# Self-heating and apparent voltage acceleration of a clad tunnel junction

## Question

A magnetic tunnel junction sits in a cylindrical pillar and is stressed at a constant voltage $V>0$. Its time to breakdown $\tau$, at which a fraction $1-1/e$ of identical junctions has failed, follows

$$\tau=C\,\exp\!\left(-\gamma V+\frac{E_a}{kT}\right),\qquad T=T_0+\frac{R_{th}V^2}{R}.$$

$T$ is the steady absolute temperature of the junction, $T_0$ that of its surroundings, $R_{th}$ the thermal resistance between them and $R$ the electrical resistance. The junction keeps one magnetic state. $C$, $\gamma$, $E_a$, $R$ and $R_{th}$ do not depend on $V$ or $T$, and the cladding acts through $R_{th}$ alone.

The apparent voltage acceleration is $A=-\,d\ln\tau/dV$. In the reference state the pillar is clad in silicon dioxide. Predict the sign and size of the change in $A$, first by reasoning and then by calculation, when

- (a) silicon nitride replaces the silicon dioxide;
- (b) the nitride-clad pillar is tested at a higher $T_0$;
- (c) its stress voltage is halved;
- (d) its stress voltage is raised to $\frac{3}{2}V$;
- (e) its electrical resistance is halved at the same voltage.

Changes (b) to (e) each start from the nitride-clad pillar at the original voltage and surroundings. Finally, (f) find how the cladding changes the mean acceleration measured between $\frac{1}{2}V$ and $\frac{3}{2}V$.

**Data.** $T_0$ = 300 K, raised to 360 K in (b); $V$ = 1.2 V; pillar radius $a$ = 25 nm and height $h$ = 100 nm.

**Model parameters, all assumed.** $R$ = 6000 Ω; $\gamma$ = 20 V⁻¹; $E_a$ = 0.5 eV; thermal conductance through the leads $G_{lead}$ = 2 × 10⁻⁶ W/K; outer radius of the cladding $b$ = 200 nm; thermal conductivity $\kappa$ = 1 W/(m K) for the model oxide and 3 W/(m K) for the model nitride. The numerical results belong to this model.

## Solution

### 1. The acceleration (4 points)

With $dT/dV=2R_{th}V/R$, the chain rule gives

$$\frac{d\ln\tau}{dV}=-\gamma-\frac{E_a}{kT^2}\,\frac{2R_{th}V}{R},$$

and therefore

$$A=\gamma+S,\qquad S=\frac{2E_aR_{th}V}{kT^2R}.$$

For $E_a>0$ the heating part $S$ is positive, so $A$ exceeds $\gamma$. Since $\gamma$ is fixed, every change in $A$ equals the change in $S$.

Two factors compete in $S$. The factor $R_{th}V/R$ measures how strongly a voltage step heats the junction. The factor $1/T^2$ measures how strongly $1/T$ responds to that heating. If primes mark the changed state,

$$\frac{S'}{S}=\frac{(R_{th}V/R)'}{R_{th}V/R}\left(\frac{T}{T'}\right)^2 .$$

With the temperature rise $\theta=R_{th}V^2/R$, the logarithmic derivatives are

$$\frac{\partial\ln S}{\partial\ln R_{th}}=\frac{T_0-\theta}{T_0+\theta},\qquad
\frac{\partial\ln S}{\partial\ln V}=\frac{T_0-3\theta}{T_0+\theta}.$$

Thus $S$ grows with $R_{th}$ while $\theta<T_0$, and grows with $V$ while $\theta<T_0/3$.

### 2. The thermal resistance (3 points)

The pillar has a uniform temperature. Heat leaves it through the leads and, radially, through the cladding, whose outer surface is at $T_0$. The shells of the cladding are in series:

$$\frac{1}{G_{side}}=\int_a^b\frac{dr}{2\pi\kappa hr}=\frac{\ln(b/a)}{2\pi\kappa h}.$$

The leads and the cladding are in parallel, so

$$R_{th}=\frac{1}{G_{lead}+2\pi\kappa h/\ln(b/a)}.$$

This gives $R_{th}$ = 4.34 × 10⁵ K/W with the oxide and 3.44 × 10⁵ K/W with the nitride. The temperature rises are 104 K and 82.6 K.

The nitride-clad pillar therefore satisfies $\theta<T_0/3$, which is equivalent to $\theta<T/4$. This inequality supplies the bounds in (b) to (e).

### 3. Predictions and calculations

#### (a) Nitride replaces oxide (4 points)

**Reasoning.** The larger assumed conductivity lowers $R_{th}$. Both temperature rises are below $T_0$, so $S$ and $A$ fall.

For the size, let $\rho=R_{th,nit}/R_{th,ox}$ and $p=(T_0-\theta)/(T_0+\theta)$. Because $p$ increases as $\theta$ decreases, it lies between its oxide and nitride values throughout the change. Integration of $d\ln S=p\,d\ln R_{th}$ gives

$$\rho^{\,p_{nit}}<\frac{S_{nit}}{S_{ox}}<\rho^{\,p_{ox}}.$$

With $\rho$ = 0.792, these bounds are 0.876 and 0.893.

**Calculation.** $S$ goes from 6.17 V⁻¹ to 5.46 V⁻¹, a ratio of 0.884. The apparent acceleration goes from 26.2 V⁻¹ to 25.5 V⁻¹.

The lifetime at the same voltage changes in the opposite direction. The junction is cooler, and

$$\frac{\tau_{nit}}{\tau_{ox}}=\exp\!\left[\frac{E_a}{k}\left(\frac1{T_{nit}}-\frac1{T_{ox}}\right)\right]$$

equals 2.26. A smaller apparent acceleration here accompanies a longer life, although $\gamma$ is unchanged.

#### (b) Warmer surroundings (3 points)

**Reasoning.** The heating factor $R_{th}V/R$ and the rise $\theta$ stay the same, while $T$ increases. Hence $S$ falls as $1/T^2$. The surroundings warm by $T_0/5$, so

$$\frac{S'}{S}=\left(\frac{T}{T+T_0/5}\right)^2 .$$

Since $T_0<T<4T_0/3$, this ratio lies between its values at $T=T_0$ and $T=4T_0/3$, that is, between 0.694 and 0.756.

**Calculation.** The ratio is 0.747, and $S$ becomes 4.08 V⁻¹.

#### (c) Half the voltage (3 points)

**Reasoning.** The heating factor is halved, but the junction is cooler, so $S$ keeps more than half its value. The new temperature is $T'=T-3\theta/4$. From $\theta<T/4$ follows $T'/T>1-\frac{3}{4}\cdot\frac{1}{4}$, and

$$\frac{1}{2}<\frac{S'}{S}<\frac{1}{2}\left(1-\frac{3}{4}\cdot\frac{1}{4}\right)^{-2}.$$

The heating part falls by less than one half and by more than 24.3 %.

**Calculation.** The ratio is 0.712, and $S$ becomes 3.88 V⁻¹.

#### (d) Voltage raised to $\frac{3}{2}V$ (4 points)

**Reasoning.** The heating part has its maximum at $\theta=T_0/3$, which corresponds to

$$V_*=\sqrt{\frac{RT_0}{3R_{th}}},$$

or 1.32 V. The change crosses this maximum, so the slope at the starting voltage does not settle the sign. The end points must be compared. With $T'=T_0+9\theta/4$, the heating part rises if $\sqrt{3/2}\,(T_0+\theta)>T_0+9\theta/4$, or

$$\frac{\theta}{T_0}<\frac{\sqrt{3/2}-1}{9/4-\sqrt{3/2}}.$$

The right side is 0.219, but $\theta/T_0$ is 0.275. The heating part therefore falls.

The size is bounded too: $T'=T+5\theta/4$ with $\theta<T/4$ gives $T'/T<1+\frac{5}{4}\cdot\frac{1}{4}$ and

$$\frac{S'}{S}>\frac{3}{2}\left(1+\frac{5}{4}\cdot\frac{1}{4}\right)^{-2},$$

so the fall is less than 12.9 %.

**Calculation.** The ratio is 0.930, and $S$ becomes 5.08 V⁻¹. Both halving the voltage and raising it by one half reduce the apparent acceleration.

#### (e) Half the electrical resistance (3 points)

**Reasoning.** At fixed voltage the power doubles, and so do the heating factor and $\theta$. The hotter junction offsets part of the gain, so $S$ less than doubles. From $T'=T+\theta<\frac{5}{4}T$ follows

$$2\left(\frac{4}{5}\right)^2<\frac{S'}{S}<2.$$

The apparent acceleration rises.

**Calculation.** The ratio is 1.35, and $S$ becomes 7.38 V⁻¹.

### 4. Summary of the local values

| State | $T$ (K) | $S$ (V⁻¹) | $A$ (V⁻¹) |
|---|---:|---:|---:|
| Oxide, reference | 404 | 6.17 | 26.2 |
| (a) Nitride | 383 | 5.46 | 25.5 |
| (b) Nitride, warmer surroundings | 443 | 4.08 | 24.1 |
| (c) Nitride, $V/2$ | 321 | 3.88 | 23.9 |
| (d) Nitride, $\frac{3}{2}V$ | 486 | 5.08 | 25.1 |
| (e) Nitride, $R/2$ | 465 | 7.38 | 27.4 |

### 5. (f) Acceleration over a finite interval (4 points)

**Reasoning.** The slope obtained from lifetimes at $V_1=V/2$ and $V_2=\frac{3}{2}V$ is the average of $A$ over that interval. Even at $V_2$, the temperature rise with the oxide is 235 K, below $T_0$. At every voltage in the interval the nitride therefore gives the smaller $S$, and the average must fall as well.

**Calculation.** Subtracting the logarithms of the two lifetimes gives

$$\bar A=\gamma+\frac{E_a}{k(V_2-V_1)}\left(\frac1{T_1}-\frac1{T_2}\right),$$

where $T_1$ and $T_2$ are the junction temperatures at the two voltages. The result is 25.8 V⁻¹ with the oxide and 25.1 V⁻¹ with the nitride. The difference of 0.657 V⁻¹ comes entirely from self-heating, since both pillars have the same $\gamma$ and $E_a$.

The plot below shows the heating part $S$ against the stress voltage for both claddings, with $T_0$ = 300 K and $R$ = 6000 Ω held fixed. The nitride curve lies below the oxide curve throughout the interval used for the average. Its marked values at $\frac{1}{2}V$ and $\frac{3}{2}V$ are both lower than the one at the original voltage $V$, as found in (c) and (d).

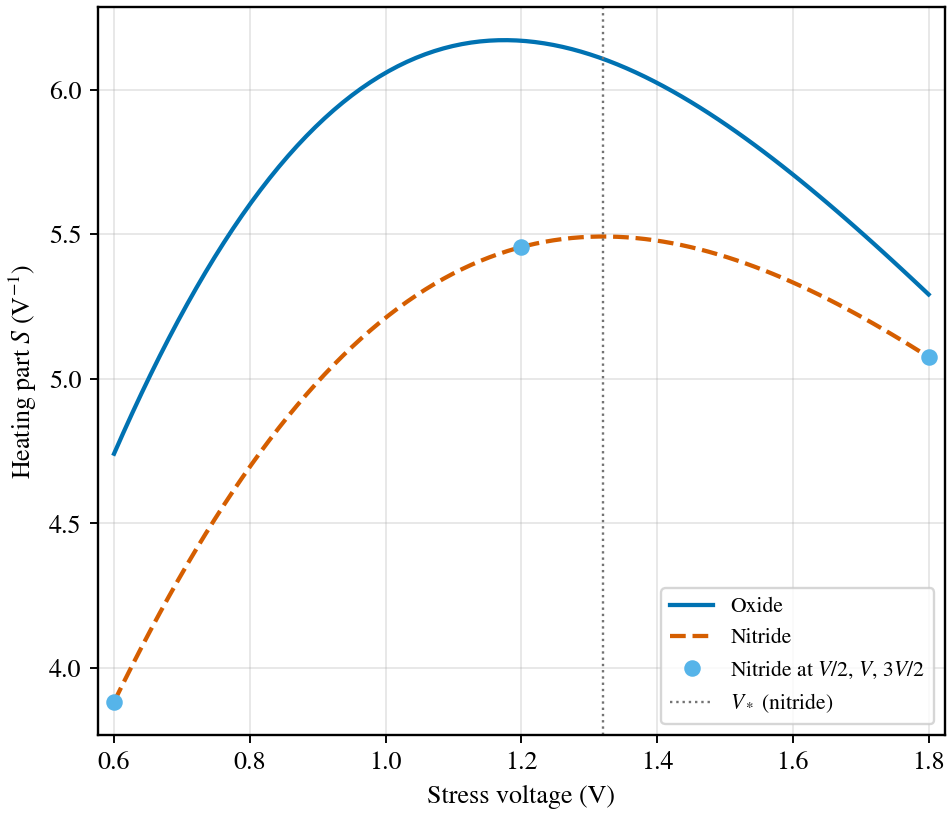

